Response of edge tunnelling to radius, field and shape

A rounded TiN gate edge in Al₂O₃ has radius r = 15 nm and surface field F = 1 V/nm. How does the tunnelling exponent S respond to each of these changes, made one at a time?

(a) The radius becomes 10 nm at the same surface field.
(b) The surface field becomes 1.1 V/nm at the same radius.
(c) The edge becomes a spherical corner with the same radius and surface field.
(d) The radius becomes 10 nm at the same voltage to a coaxial counter electrode, whose surface lies d = 12 nm from the emitter surface.

Model and conventions

The edge is treated as part of a cylinder, with a radial field in a uniform, charge-free oxide. The electron starts at the Fermi level and moves along the surface normal, with a one-dimensional WKB transmission factor exp(−S). Image force is left out. The barrier energy φ = 2.5 eV and the tunnelling mass m = 0.3 mₑ are assumed, so the numbers below belong to the model. F denotes the magnitude of the surface field, q the elementary charge, and x the distance from the emitter surface.

The curvature correction

The field is F r/(r + x) outside a cylinder and F r²/(r + x)² outside a sphere. Integration from the surface gives a potential rise F u(x), where

cylinder: u = r ln(1 + x/r)
sphere: u = r x/(r + x).

With L = φ/(qF), the barrier above the electron energy is φ − qF u = qF(L − u). The electron leaves the barrier at u = L. Taking u as the integration variable gives

S = (2/ħ) √(2mqF) ∫₀ᴸ √(L − u) (dx/du) du.

Here dx/du = exp(u/r) for the cylinder and (1 − u/r)⁻² for the sphere, the latter with L < r. For L ≪ r these become 1 + u/r and 1 + 2u/r to first order. The two integrals needed are

∫₀ᴸ √(L − u) du = (2/3) L^(3/2)
∫₀ᴸ u √(L − u) du = (4/15) L^(5/2).

Their ratio is 2L/5. Hence, to first order in L/r,

S = (B/F)(1 + 2L/(5r)) for the cylinder
S = (B/F)(1 + 4L/(5r)) for the sphere
B = 4 √(2m) φ^(3/2)/(3ħq).

For the original edge, L = 2.50 nm and B/F = 14.8. The correction adds 0.986, so S = 15.8.

Prediction by reasoning

(a) With F fixed, B/F and L stay the same. A smaller radius makes the field fall faster inside the oxide, so the barrier is higher at each x > 0 and S rises. The correction grows by the factor 3/2, the inverse ratio of the radii.

(b) A larger F lowers the barrier at each x > 0, so S falls. The planar part B/F scales as 1/F. The correction scales as 1/F², because L also scales as 1/F.

(c) The field of a sphere falls faster than that of a cylinder with the same r and F. S therefore rises, and the first-order correction doubles.

(d) Now the voltage V is fixed, and the potential rise at x is

V ln(1 + x/r)/ln(1 + d/r).

To find its response, put a = 1/r. The derivative of its logarithm with respect to a is [g(ax) − g(ad)]/a, with g(t) = t/[(1 + t) ln(1 + t)]. The derivative of 1/g is [t − ln(1 + t)]/t², which is positive for t > 0, so g decreases. For 0 < x < d the potential rise therefore grows as r shrinks. The barrier becomes lower throughout the gap, and S falls: the sign is opposite to that in (a).

Prediction by calculation

The first-order formulas give the changes in S below. The second value in each line comes from the integral with the full dx/du, and the last is the resulting multiplier of exp(−S).

(a) Change in S: 0.493; full integral: 0.556; multiplier: 0.573.
(b) Change in S: −1.52; full integral: −1.53; multiplier: 4.61.
(c) Change in S: 0.986; full integral: 1.27; multiplier: 0.281.
(d) Change in S: −1.37; full integral: −1.34; multiplier: 3.80.

For (d), the new surface field F′ follows from constant voltage. With r′ the new radius,

F′ = F r ln(1 + d/r)/[r′ ln(1 + d/r′)] = 1.12 V/nm.

The planar part falls by 1.56, while the curvature correction rises by 0.197. The fall is larger, so sharpening the edge at fixed voltage increases the transmission factor, although sharpening it at fixed surface field reduces that factor.

Fixed surface field and fixed voltage are compared in the plot of S, from the full integral, against the radius of the cylindrical edge. The surface field is held at 1 V/nm on one curve; on the other the voltage is held at the value that gives this field at the original radius, with d = 12 nm, and both curves have φ = 2.5 eV and m = 0.3 mₑ. The curves cross at the original radius, and towards smaller radii S rises at fixed surface field but falls at fixed voltage.

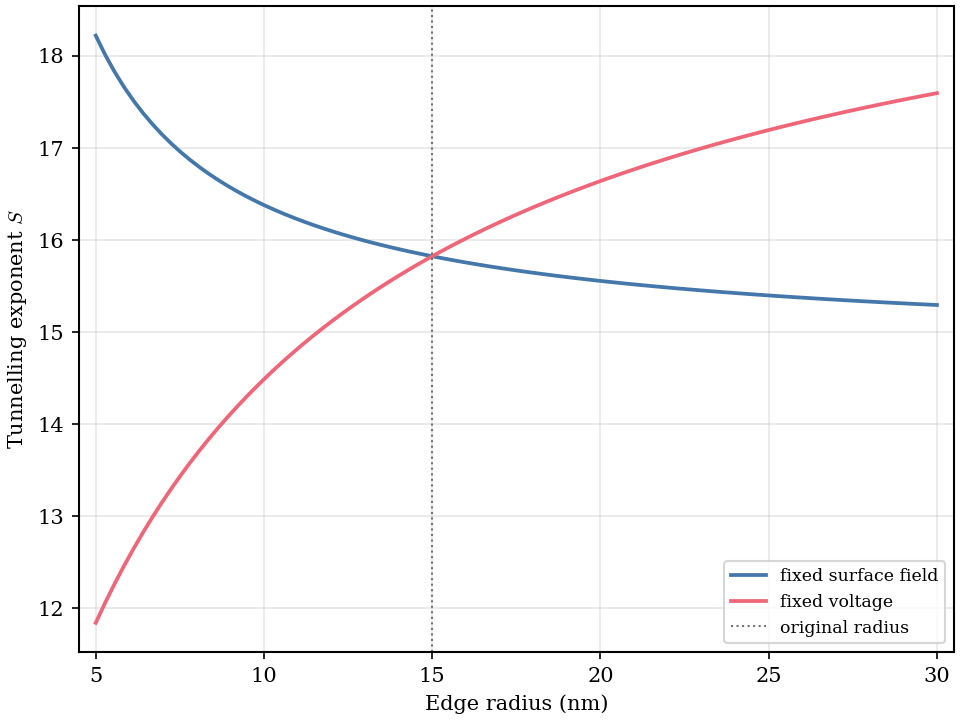

